Ambegaokar–Eckern–Schön action and capacitance renormalisation: limits and scaling

Eliminating the electrons of a superconducting tunnel junction leaves an action for the phase difference φ that is nonlocal in time. For a slow phase it reduces to a Josephson energy −E_J cos φ and an added capacitance δC(1 − ⅓ cos φ). This page derives both, finds their leading corrections, and locates the crossovers to other limits.

1. Premises and conventions

• The electrodes are BCS superconductors at zero temperature with the same fixed gap Δ. Their densities of states per spin, N_L and N_R, are constant over bands that are symmetric about the Fermi level and wide compared with every other energy.
• The tunnelling amplitude w is real, independent of energy and spin conserving. It is kept to second order, which presupposes that each channel transmits weakly. The number of channels, and hence the total conductance, may be large.
• The junction has a geometric capacitance C, no bias current and no resistive shunt.
• The charge e is positive, and a voltage V advances the phase at the rate (2e/ħ)V in real time. Dots denote derivatives with respect to imaginary time τ, and a path has the weight exp(−S/ħ).
• The resistance quantum is R_Q = h/4e² = 6.453 kΩ, and the charging energy is E_C = e²/2C.

The golden rule gives the normal-state resistance as 1/R_N = 4πe²w²N_LN_R/ħ.

2. Dimensional analysis

The five quantities ħ, e, Δ, C and R_N involve three dimensions: energy, time and charge. They therefore form two independent pure numbers, which we take as

g = R_Q/R_N,   ε = E_C/Δ.   (1)

In these terms w²N_LN_R = g/2π². The product of the two numbers compares the gap time ħ/Δ with the charging time R_NC:

λ = gε = πħ/(4ΔR_NC).   (2)

A motion of frequency ω brings in one more number, y = ħω/2Δ.

At second order in w the tunnelling action is proportional to g and does not contain C. A static energy obtained from it must be a number times gΔ, and a capacitance must be a number times ge²/Δ, that is, a number times ħ/(ΔR_N). The ratio of added to geometric capacitance is then a number times λ.

For a fixed barrier, take C and 1/R_N proportional to the junction area A. Then g ∝ A and ε ∝ 1/A, so g/ε ∝ A² while λ is independent of area. Shrinking a junction at fixed barrier leaves the slow-phase ratio δC/C unchanged.

3. The action

A gauge transformation moves the phase into the tunnelling Hamiltonian,

H_T = w Σ (e^(iφ/2) c†d + e^(−iφ/2) d†c),

where c and d annihilate electrons of equal spin on the left and right. A state with band energy ξ has the quasiparticle energy E = √(ξ² + Δ²) and the coherence factors u² = (1 + ξ/E)/2 and v² = (1 − ξ/E)/2, with uv = Δ/2E.

Acting on the ground state, H_T creates one quasiparticle on each side. An electron crossing in either direction leads to the same pair, so the two amplitudes add. Up to an overall sign that depends on spin,

M(φ) = w (u_L v_R e^(iφ/2) + v_L u_R e^(−iφ/2)).   (3)

Write φ = φ(τ), φ′ = φ(τ′) and s = τ − τ′. The second cumulant of H_T describes a pair created at τ′ and removed at τ:

S_T = −(1/ħ) ∫∫_(s>0) dτ dτ′ Σ M*(φ) M(φ′) exp[−(E_L + E_R)s/ħ].

The sum stands for 2N_LN_R ∫∫ dξ_L dξ_R, with the factor 2 for spin. Terms odd in either ξ cancel, so M*(φ)M(φ′) may be replaced by

(w²/2) [cos((φ − φ′)/2) + (Δ²/E_LE_R) cos((φ + φ′)/2)].

With x = Δ|s|/ħ, the energy integrals are modified Bessel functions:

∫ dξ exp(−E|s|/ħ) = 2ΔK₁(x),   ∫ dξ (Δ/E) exp(−E|s|/ħ) = 2ΔK₀(x).

We extend the integration to both time orders with a factor ½, subtract a constant independent of the path, and add the charging term. The result is the Ambegaokar–Eckern–Schön action

S = ∫ dτ (C/2)(ħφ̇/2e)² + ∫∫ dτ dτ′ { α(s)[1 − cos((φ − φ′)/2)] − β(s) cos((φ + φ′)/2) },   (4)

α(s) = (gΔ²/π²ħ) K₁²(x),   β(s) = (gΔ²/π²ħ) K₀²(x).   (5)

For x ≪ 1, K₁ ≈ 1/x gives α ≈ għ/(π²s²), which is independent of the gap, while β grows as ln²x. For x ≫ 1 both squared Bessel functions approach (π/2x)e^(−2x). The junction therefore has a memory time ħ/2Δ.

The expansions below use the standard integral

J_ν(p) = ∫₀^∞ x^p K_ν²(x) dx = 2^(p−2) Γ(a)² Γ(a + ν) Γ(a − ν)/p!,   a = (p + 1)/2 > ν.   (6)

It gives J₀(0) = π²/4, J₀(1) = 1/2, J₀(2) = π²/32, J₁(2) = 3π²/32, J₁(3) = 2/3 and J₁(4) = 45π²/512.

4. Slow phase

Suppose that ħ|φ̇| ≪ Δ and that the frequencies in the path obey ħω ≪ Δ. About the midpoint of τ and τ′,

φ − φ′ ≈ sφ̇,   (φ + φ′)/2 ≈ φ + s²φ̈/8,

where the right-hand sides are taken at the midpoint. To order s² the integrand of the double integral in (4) becomes

−β cos φ + αs²φ̇²/8 + βs²φ̈ sin φ/8.

For periodic paths, or paths at rest at both ends, integration by parts turns φ̈ sin φ into −φ̇² cos φ. By (5) and (6), the integrals over all s are

∫ β ds = gΔ/2,   ∫ αs² ds = 3għ²/16Δ,   ∫ βs² ds = għ²/16Δ.

The action is now local:

S = ∫ dτ { ½ [C + δC(1 − ⅓ cos φ)] (ħφ̇/2e)² − E_J cos φ },   (7)

E_J = gΔ/2 = ΔR_Q/(2R_N),   δC = 3ge²/16Δ = 3πħ/(32ΔR_N).   (8)

The critical current is I_c = 2eE_J/ħ = πΔ/(2eR_N). The phase-dependent capacitance is one third as large as the constant part and enters with a minus sign. The added capacitance thus runs from 2δC/3 at φ = 0 to 4δC/3 at φ = π. The two ratios that govern (7) are

δC/C = 3λ/8,   E_J/E_C = g/2ε.

The leading correction in velocity follows from a uniformly advancing phase. Keeping the quartic term of 1 − cos(sφ̇/2) multiplies the α contribution by

1 − (ħφ̇/2Δ)² J₁(4)/[12 J₁(2)] = 1 − (5/16)(ħφ̇/4Δ)².

In real time this factor is 1 + (5/16)(eV/2Δ)². The voltage scale for a constant δC is therefore 2Δ/e.

5. Small amplitude at any frequency

Now let the phase stay close to the minimum φ = 0, with no restriction on frequency. Expanding (4) to second order in φ gives a constant plus ½ ∫ (dω/2π) D(ω)|φ(ω)|², where

D/E_J = y²/λ + (2/π²) ∫₀^∞ dx [K₁²(x)(1 − cos 2yx) + K₀²(x)(1 + cos 2yx)].   (9)

The first term is the geometric capacitance, since C(ħω/2e)² = E_J y²/λ.

To evaluate the integral, expand the cosines and put c_n = (2n)!/(4ⁿ n!²). Equation (6) gives 4ⁿJ₀(2n)/(2n)! = π²c_n²/4 and, for n ≥ 1, J₁(2n) − J₀(2n) = 2J₀(2n)/(2n − 1). The tunnelling term of (9) is therefore the sum over n ≥ 0 of c_n²(−y²)ⁿ/(1 − 2n). This is the series of (2/π)ℰ(−y²), where

ℰ(m) = ∫₀^(π/2) √(1 − m sin²χ) dχ

is the complete elliptic integral of the second kind with parameter m. Both expressions are analytic along the real y axis, so for every real y

D/E_J = y²/λ + (2/π) ℰ(−y²).   (10)

Low frequency. For y ≪ 1,

(2/π) ℰ(−y²) = 1 + y²/4 − 3y⁴/64 + …   (11)

The first term is the curvature of the Josephson potential. The second equals (2δC/3)(ħω/2e)²/E_J, in agreement with (7) at φ = 0. The third multiplies that added capacitance by 1 − 3y²/16.

High frequency. For y ≫ 1, use ℰ(−y²) = √(1 + y²) ℰ(y²/(1 + y²)) and the logarithmic expansion of ℰ near m = 1:

ℰ(−y²) = y + (ln 4y + ½)/(2y) + …   (12)

The leading term gives D ≈ (ħ/2e)²(Cω² + |ω|/R_N), the kernel of a capacitor in parallel with a resistor R_N. The gap survives in a relative correction (ln 4y + ½)/(2y²) to the resistive term. The low- and high-frequency asymptotes of the tunnelling term, 1 and 2y/π, cross at y = π/2.

The plot below shows the tunnelling term (2/π)ℰ(−y²) of (10), which depends on y alone, together with its slow-phase form 1 + y²/4 and the resistive asymptote 2y/π. The slow-phase form follows the full result at small y but increasingly overestimates it beyond y of order 1, where the full curve bends towards the resistive line and approaches it from above. At y = π/2, where both asymptotes equal 1, the full term is 1.46.

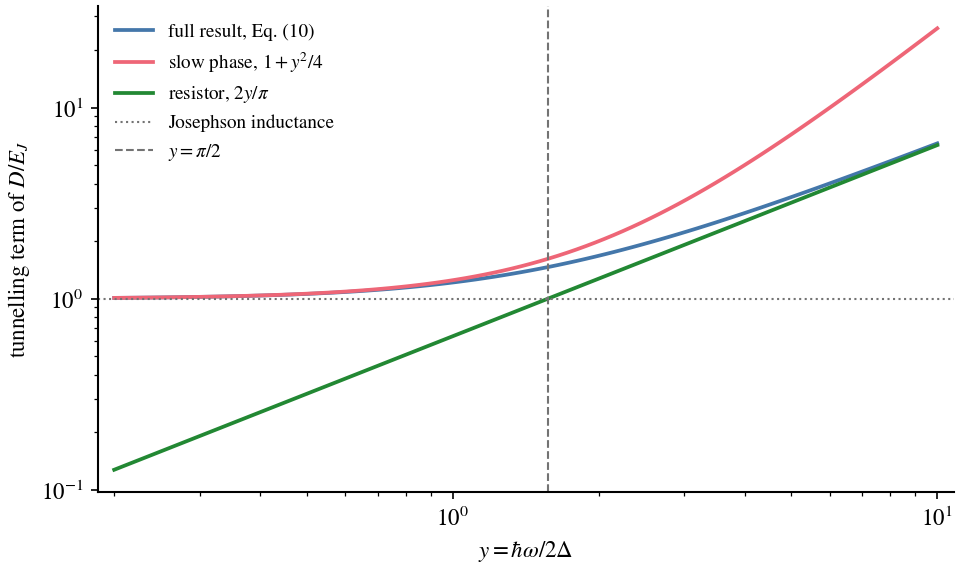

6. The plasma mode at small and large λ

Without the added capacitance, (7) has the plasma frequency ω_p given by

ħω_p = √(8E_JE_C) = 2Δ√λ.

The same number λ thus sets the size of δC/C and the speed of the junction's own oscillation. That oscillation is slow when λ ≪ 1, and then δC ≪ C.

A mode of real frequency Ω is a zero of D after the continuation y² → −z², with z = ħΩ/2Δ. From (10),

z² = λ (2/π) ℰ(z²).   (13)

Small λ. Iterating (13) with the series (11) gives

z² = λ − λ²/4 + λ³/64 + …   (14)

The local action (7) gives instead z² = λ/(1 + λ/4) = λ − λ²/4 + λ³/16 − …. It reproduces the leading shift, Ω ≈ ω_p(1 − λ/8), and departs from (14) at the next order.

Threshold. As z goes from 0 to 1, the left side of (13) rises from 0 to 1. The right side falls from λ to 2λ/π, because ℰ(0) = π/2 and ℰ(1) = 1. There is consequently one root below the pair threshold ħΩ = 2Δ when

λ < π/2,   equivalently   R_NC > ħ/2Δ,

and none when λ > π/2. For z > 1 the integrand of ℰ(z²) is imaginary over part of its range, so D has an imaginary part and no real zero. This damping is the creation of real quasiparticle pairs. A junction with an undamped harmonic mode about φ = 0 therefore has δC/C ≤ 3π/16.

Large λ. For λ ≫ 1 the kernel (10) has three ranges. It is inductive for y ≪ 1, resistive for 1 ≪ y ≪ 2λ/π, and capacitive for y ≫ 2λ/π. The upper crossover is at ω = 1/(R_NC), and the capacitance that acts above it is the geometric C.

7. Size of the phase fluctuations

Sections 5 and 6 presuppose a small amplitude. The zero-point variance in the quadratic action is

⟨φ²⟩ = ħ ∫ dω/(2πD) = (4/πg) ∫₀^∞ dy / [y²/λ + (2/π)ℰ(−y²)].   (15)

At fixed λ it scales as 1/g, and hence as the inverse of the area.

For λ ≪ 1 the integral is dominated by y of order √λ. The first two terms of (11) then give

⟨φ²⟩ ≈ (2√λ/g)(1 − λ/8) = √(2E_C/E_J) (1 − λ/8).

For λ ≫ 1 the integrand is close to π/2y throughout the resistive range, so

⟨φ²⟩ = (2/g)[ln λ + O(1)].

The premise ⟨φ²⟩ ≪ 1 thus means E_J ≫ E_C at small λ, and g ≫ ln λ at large λ.

For λ ≪ 1 and E_J ≫ E_C, the capacitance shift competes with the anharmonicity of the cosine. In oscillator level n the mean of φ⁴ is (2E_C/E_J)(6n² + 6n + 3). The term −E_Jφ⁴/24 therefore lowers the first transition energy by E_C, which is a fraction √λ/2g of ħω_p. The capacitance shift λ/8 is the larger of the two when g√λ > 4.

8. Weak tunnelling at small and large ε

For g ≪ 1 and E_J ≪ E_C we start from states of definite charge Q = qe, with energy E_Cq². An offset charge makes q a continuous variable. The factors e^(±iφ/2) in (3) change q by ±1, so the intermediate states lie higher by E_L + E_R + E_C(1 ± 2q).

Write each energy denominator as an integral of an exponential over s. The sums of section 3 then give, for q near zero and to first order in g,

U(q) − U(0) = E_Cq² − 2 ∫₀^∞ ds α(s) exp(−E_Cs/ħ) [cosh(2qE_Cs/ħ) − 1],   (16)

where U is the ground-state energy. The β term changes q by 2 and has no diagonal element. Define C_eff by writing the quadratic part of (16) as Q²/2C_eff. To first order in g,

C_eff = C + δC G(ε),   G(ε) = (32/3π²) ∫₀^∞ x² K₁²(x) e^(−εx) dx.   (17)

Small ε. Expanding the exponential and using J₁(3) gives

G = 1 − 64ε/9π² + …

The limit ε → 0 recovers δC, the phase average of the added capacitance in (7). A finite charging energy raises the intermediate states and reduces the correction.

Large ε. The integral is now dominated by small x, where x²K₁² ≈ 1 + x²[ln(x/2) + γ − ½] and γ is Euler's constant. Integration term by term gives

G = (32/3π²ε) [1 − 2(ln 2ε − 1)/ε² + …].

The gap cancels from the leading term, and (C_eff − C)/C tends to 4g/π². This value is also an upper bound at every ε, because xK₁ decreases from 1 as x grows. The growth of δC as 1/Δ is thus cut off when the gap falls below the charging energy. The two asymptotes of G cross at ε = 32/3π².

Competition with pair tunnelling. The Josephson term couples q to q ± 2 with the matrix element −E_J/2. For ε ≪ 1 its second-order contribution to U is −E_J²/[8E_C(1 − q²)], which raises C_eff/C by E_J²/8E_C² = g²/32ε². The term 3λ/8 from (17) is the larger one when g < 12ε³.

Josephson coupling at finite ε. The degenerate states q = −1 and q = +1 are connected through q = 0, with the energy denominator E_L + E_R − E_C. To first order in g at fixed ε < 2, they split by E_J F(ε), where

F(ε) = (4/π²) ∫₀^∞ K₀²(x) e^(εx) dx = 1 + 2ε/π² + ε²/16 + …   (18)

Charging lowers this intermediate state and so enhances the coupling. As ε approaches 2, the tail of K₀² makes F grow as (2/π) ln[1/(2 − ε)]. At ε = 2 the charging energy suffices to create a real quasiparticle pair, which ends the range of (18).

9. The crossovers together

• y of order 1: the tunnelling response changes from an inductance with an added capacitance to a resistance.
• λ = π/2: the harmonic plasma mode reaches the pair threshold.
• λ = 8/3: δC equals C. This lies beyond the previous crossover.
• g = 2ε: E_J equals E_C. For λ ≪ 1 this separates states of nearly definite charge from states of nearly definite phase.
• g√λ = 4: for a slow, well-localised phase, the capacitance shift of the first transition equals the anharmonic shift.
• ε = 32/3π²: for weak tunnelling, the relative capacitance correction passes from 3λ/8 to 4g/π².

On logarithmic axes of g and ε, the lines of constant λ are perpendicular to the lines of constant E_J/E_C. A change of area moves a junction along a line of constant λ.

10. Numbers for an ultrasmall junction

Take an ultrasmall aluminium junction with C = 0.5 fF and R_N = 2 kΩ, modelled with an assumed gap Δ = 0.2 meV. Every number that depends on Δ is a result of this model.

The energies are E_C = 0.160 meV and E_J = 0.323 meV, and the critical current is 157 nA. The memory time is ħ/2Δ = 1.65 ps, and the charging time is R_NC = 1 ps.

Equation (8) gives δC = 0.485 fF, within a tenth of C itself. The amplitude of the cos φ part is 0.162 fF. For an imposed slow phase, the total capacitance runs from 0.823 fF at φ = 0 to 1.15 fF at φ = π.

The table compares this junction with three variants. The first has a shunt capacitor, the second has 20 times the area, and the third has a more resistive barrier.

Junction | C (fF) | R_N (kΩ) | g | ε | λ | E_J/E_C | δC/C
original | 0.5 | 2 | 3.23 | 0.801 | 2.58 | 2.01 | 0.969
shunted | 50 | 2 | 3.23 | 0.00801 | 0.0258 | 201 | 0.00969
enlarged | 10 | 0.100 | 64.5 | 0.0401 | 2.58 | 806 | 0.969
resistive | 0.5 | 200 | 0.0323 | 0.801 | 0.0258 | 0.0201 | 0.00969

Original junction. The bare plasma energy is ħω_p = 0.643 meV, and the local action (7) lowers it to 0.501 meV. Both exceed 2Δ = 0.400 meV, so the junction's own motion violates the slow-phase premise. Since λ > π/2, equation (13) has no root below the threshold. This holds for any gap below ħ/(2R_NC) = 0.329 meV. At the assumed gap and the same C, a root appears once R_N exceeds 3.29 kΩ.

Equation (15) gives ⟨φ²⟩ = 0.87, which is of order one, so the small-amplitude premise fails too. With g > 1 and E_J > E_C, the premises of section 8 are not met either. The junction lies in the crossover region, and its quantum dynamics requires the nonlocal action (4).

Shunted junction. Here λ is small and ⟨φ²⟩ = 0.099, so the slow and small-amplitude limits apply. The bare plasma frequency is ω_p/2π = 15.5 GHz. The root of (13) lies 0.323 % below it, and the local action gives 0.322 %. The anharmonic shift of the first transition is larger, at 2.49 %.

Enlarged junction. The variance falls to ⟨φ²⟩ = 0.043, so the quadratic action applies. Because λ is unchanged, the added capacitance is still comparable with C and there is still no mode below the pair threshold.

Resistive junction. Both g and E_J/E_C are small, so section 8 applies. Equation (17) gives G = 0.623, which makes the capacitance correction 0.604 % of C in place of the slow-phase value 0.969 %. Equation (18) gives F = 1.22, so the splitting at q = ±1 exceeds E_J by 22 %.